# Pressure and velocity scaling of boundary-layer-limited growth

## Problem

GaAs is grown from trimethylgallium (TMGa) in H$_2$ on a flat susceptor. The gas flows parallel to the surface with free-stream velocity $v$. Distance $x$ is measured along the flow from the leading edge, and height $z$ is measured from the surface. The susceptor absorbs TMGa from $x=0$ onward.

**Operating data**

| Quantity | Value |
|---|---|
| Temperature of susceptor and gas | 650 °C, so $T$ = 923.15 K |
| Total pressure $P_1$ | 100 mbar |
| Free-stream velocity $v_1$ | 10 m/s |
| Position $x$ | 20 cm |
| TMGa mole fraction $y$ | 10⁻⁴ |
| Mass of an H$_2$ molecule $m$ | 2.016 amu |

**Assumed model parameters**

| Quantity | Assumed value |
|---|---|
| Gas viscosity $\mu$ at $T$ | 2 × 10⁻⁵ kg m$^{-1}$ s$^{-1}$ |
| Diffusivity $D_1$ of TMGa in the carrier at $T$ and $P_1$ | 30 cm$^2$/s |
| Ga atoms per film volume $n$ | 2.2 × 10²² cm$^{-3}$ |

**Premises**

- The flow is steady, laminar and two-dimensional, with constant $v$ above the layer and no boundary overhead.
- The gas is ideal and has one temperature throughout, so there is no thermal diffusion.
- Density and viscosity are those of the carrier. TMGa is dilute and does not disturb the flow.
- TMGa does not react in the gas. Its concentration is zero at the surface, and each absorbed molecule adds one Ga atom to the film. Arsenic supply does not limit growth.
- At fixed $T$, kinetic theory of dilute gases gives $\mu$ independent of $P$ and $D\propto 1/P$.

**Questions**

1. Derive the local TMGa flux $J$ into the surface and calculate the growth rate.
2. The pressure is changed to 200 mbar. Find the change in growth rate when the mole fraction and the carrier mass flow are held fixed. Compare this with other choices of what is held fixed.
3. At 200 mbar and unchanged mole fraction, a growth rate of 0.5 nm/s is wanted. Find the required carrier mass flow relative to its original value, and the velocity.

## Solution

### 1a. The velocity layer

Let $u$ and $w$ be the velocity components along $x$ and $z$, and let $\nu=\mu/\rho$ be the kinematic viscosity. The boundary-layer equations keep diffusion across the layer and omit diffusion along the flow:

$$
\frac{\partial u}{\partial x}+\frac{\partial w}{\partial z}=0,\qquad
u\frac{\partial u}{\partial x}+w\frac{\partial u}{\partial z}=\nu\frac{\partial^2u}{\partial z^2}.
$$

Combining them and integrating over $z$, with $u=w=0$ at the surface and $u=v$ above the layer, gives the momentum balance

$$
\frac{d}{dx}\int_0^\delta u(v-u)\,dz=\nu\left.\frac{\partial u}{\partial z}\right|_{z=0}.
$$

The model closes this balance with a cubic profile:

$$
u=v\,\phi(z/\delta),\qquad \phi(s)=\tfrac32 s-\tfrac12 s^3 .
$$

The cubic satisfies $\phi(0)=0$, $\phi(1)=1$ and $\phi'(1)=0$. It also satisfies $\phi''(0)=0$, which the momentum equation requires at a surface where $u=w=0$.

Since $\int_0^1\phi(1-\phi)\,ds=39/280$ and $\phi'(0)=3/2$,

$$
\frac{39}{280}\,v^2\frac{d\delta}{dx}=\frac{3\nu v}{2\delta}
\quad\Longrightarrow\quad
\delta\frac{d\delta}{dx}=\frac{140}{13}\frac{\nu}{v}.
$$

With $\delta=0$ at the leading edge,

$$
\boxed{\delta=\sqrt{\frac{280}{13}}\sqrt{\frac{\nu x}{v}}}
$$

The numerical prefactor is 4.64.

### 1b. The concentration layer

The TMGa number concentration $c$ obeys

$$
u\frac{\partial c}{\partial x}+w\frac{\partial c}{\partial z}=D\frac{\partial^2c}{\partial z^2}.
$$

Its free-stream value is $c_\infty=p/(k_BT)$, where $p=yP$ is the TMGa partial pressure. The same integration over $z$ gives

$$
\frac{d}{dx}\int_0^{\delta_c}u(c_\infty-c)\,dz=D\left.\frac{\partial c}{\partial z}\right|_{z=0}=J .
$$

The right-hand side is the flux into the surface, counted positive. The left-hand side is the rate at which the stream loses TMGa per unit length and width.

Take $c=c_\infty\phi(z/\delta_c)$ and $\delta_c=r\delta$, with constant $r\le1$. The required integral is

$$
\int_0^1\phi(rs)\,[1-\phi(s)]\,ds=\frac{3r}{20}-\frac{3r^3}{280}.
$$

Inserting it together with the result for $\delta\,d\delta/dx$ gives

$$
r^3\left(1-\frac{r^2}{14}\right)=\frac{13}{14\,\mathrm{Sc}},\qquad \mathrm{Sc}=\frac{\nu}{D}.
$$

The left side increases with $r$ between 0 and 1 and reaches $13/14$ at $r=1$. There is therefore one root in this interval when the Schmidt number satisfies $\mathrm{Sc}\ge1$.

The surface slope of the profile is $3c_\infty/(2r\delta)$, so

$$
\boxed{J=\frac{3}{2r}\,\frac{D\,p}{k_BT\,\delta}
=\frac{3}{2r}\sqrt{\frac{13}{280}}\;\frac{D\,p}{k_BT}\sqrt{\frac{v}{\nu x}}}
$$

Units: $D$ in m$^2$/s times $p/(k_BT)$ in m$^{-3}$, divided by $\delta$ in m, gives m$^{-2}$ s$^{-1}$.

### 1c. Numbers at the original pressure

**Density and kinematic viscosity.** The ideal-gas law gives

$$
\rho=\frac{mP}{k_BT},\qquad \nu=\frac{\mu k_BT}{mP}.
$$

Hence $\rho$ = 0.00263 kg/m$^3$ and $\nu$ = 76.1 cm$^2$/s.

**Layer thickness.** The Reynolds number $vx/\nu$ is 263, and $\delta$ = 5.73 cm. Diffusion terms along and across the flow scale as $1/x^2$ and $1/\delta^2$. Their ratio of scales is $(\delta/x)^2$ = 0.082, which measures the omission made in the boundary-layer equations.

**Concentration layer.** The Schmidt number is 2.54. The root is $r$ = 0.724, so $\delta_c$ = 4.15 cm.

**Flux.** The partial pressure is $p$ = 1 Pa, which corresponds to $c_\infty$ = 7.85 × 10¹⁹ m$^{-3}$. The boxed formula then gives

$J$ = 8.51 × 10¹⁸ m$^{-2}$ s$^{-1}$.

**Growth rate.** Each Ga atom occupies a film volume $1/n$, so $g=J/n$:

**$g$ = 0.387 nm/s, or 1.39 µm per hour.**

This is the rate of the model with the assumed $\mu$, $D_1$ and $n$.

### 2a. The scaling law

Hold $T$ and $x$ fixed. Both $\nu$ and $D$ vary as $1/P$, so $\mathrm{Sc}$ and $r$ do not change with pressure. The remaining factors are

$$
J\propto p\,\frac{D}{\sqrt{\nu}}\sqrt v
\propto p\,\frac{P^{-1}}{P^{-1/2}}\sqrt v,
$$

and therefore

$$
\boxed{J\propto p\,\sqrt{\frac{v}{P}}}
$$

Pressure acts twice. Higher pressure slows diffusion by a factor $1/P$, but it also thins the layer by a factor $1/\sqrt P$ at fixed velocity. The net factor at fixed $p$ and $v$ is $1/\sqrt P$.

At fixed mole fraction, $p=yP$ and

$$
J\propto y\sqrt{vP}.
$$

The carrier mass flow per cross-sectional area is

$$
G=\rho v=\frac{mPv}{k_BT}.
$$

For a fixed flow cross-section and fixed $T$, constant carrier mass flow means constant $vP$. Replacing $v$ by $G$ in the full flux formula gives

$$
\boxed{J=\frac{3}{2r}\sqrt{\frac{13}{280}}\;
\frac{y\,(DP)}{k_BT}\sqrt{\frac{G}{\mu x}}}
$$

The product $DP$ is independent of pressure, and so are $r$ and $\mu$. **At fixed $y$ and $G$, the growth rate is independent of total pressure.**

### 2b. Following the cancellation

The next table holds $y$ and $G$ fixed, with $G$ = 0.0263 kg m$^{-2}$ s$^{-1}$.

| Quantity | 100 mbar | 200 mbar |
|---|---:|---:|
| $v$ (m/s) | 10 | 5 |
| $\nu$ (cm$^2$/s) | 76.1 | 38.1 |
| $D$ (cm$^2$/s) | 30 | 15 |
| $\delta$ (cm) | 5.73 | 5.73 |
| $c_\infty$ (m$^{-3}$) | 7.85 × 10¹⁹ | 1.57 × 10²⁰ |
| $g$ (nm/s) | 0.387 | 0.387 |

The layer thickness stays the same because $\nu/v=\mu/G$. The diffusivity falls by the factor by which the TMGa concentration rises, so $Dc_\infty$ stays the same too. Their quotient $Dc_\infty/\delta$ sets the flux.

### 2c. What is held fixed matters

The same pressure change gives different results under different constraints:

| Held fixed | Law for $J$ | $J(P_2)/J(P_1)$ | $g$ at 200 mbar (nm/s) |
|---|---|---:|---:|
| $y$ and $G$ | $P^0$ | 1 | 0.387 |
| $y$ and $v$ | $P^{1/2}$ | 1.41 | 0.547 |
| $p$ and $v$ | $P^{-1/2}$ | 0.707 | 0.274 |
| $p$ and $G$ | $P^{-1}$ | 0.500 | 0.193 |

In the second row, constant velocity at higher pressure requires more carrier mass flow. In the last row, constant partial pressure at higher total pressure requires a smaller mole fraction. A statement about pressure dependence therefore has to name both the TMGa variable and the flow variable that are held fixed.

The plot below shows the growth rate against total pressure for the four constraints, at 650 °C and $x$ = 20 cm, with the held quantities kept at their values for $P_1$ = 100 mbar. The lines cross at $P_1$, and on the logarithmic axes their slopes are the exponents in the table. Growth rises with pressure only at fixed $y$ and $v$, stays level at fixed $y$ and $G$, and falls in both cases with fixed $p$.

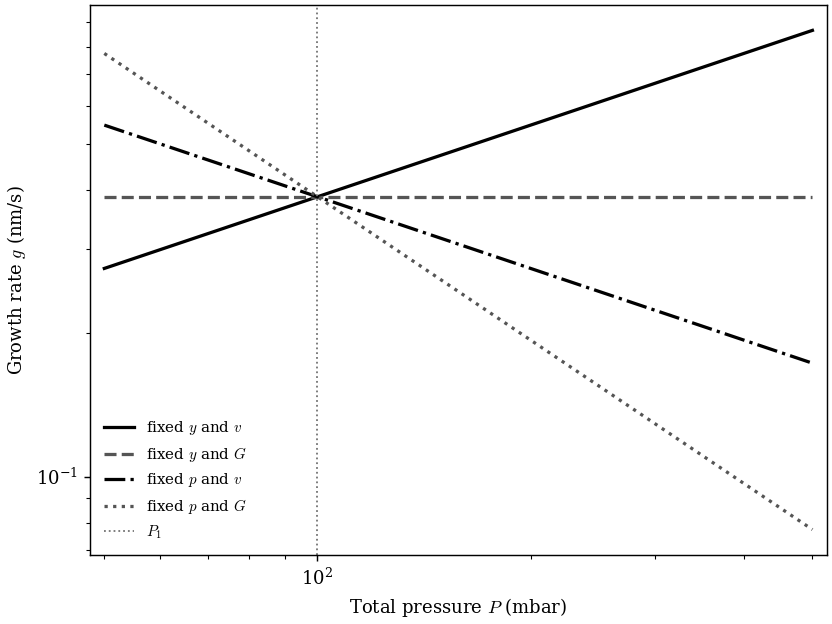

### 3. Reaching the wanted growth rate

At fixed $y$, the flux formula gives $g\propto\sqrt G$. The required ratio of new to original mass flow is

$$
\frac{G_{\rm new}}{G}=\left(\frac{g_{\rm new}}{g}\right)^2 .
$$

With $g_{\rm new}$ = 0.5 nm/s and $g$ = 0.387 nm/s, **the carrier mass flow must be multiplied by 1.67**. Because the mole fraction is fixed, the TMGa feed must be multiplied by the same factor.

The velocity at the new pressure follows from $v=Gk_BT/(mP)$:

$$
v_{\rm new}=v_1\frac{P_1}{P_2}\frac{G_{\rm new}}{G}.
$$

This gives **$v_{\rm new}$ = 8.35 m/s**. The mass-flow factor itself does not depend on $P_2$; the velocity does.

## Summary

- The flux obeys $J\propto p\sqrt{v/P}$ at fixed temperature and position.
- At fixed mole fraction this becomes $J\propto y\sqrt{vP}$, or $J\propto y\sqrt G$.
- Changing $P$ at fixed $y$ and $G$ leaves both the layer thickness and the growth rate unchanged.
- These laws hold under the premises listed with the problem and the boundary-layer and profile closures used in the derivation.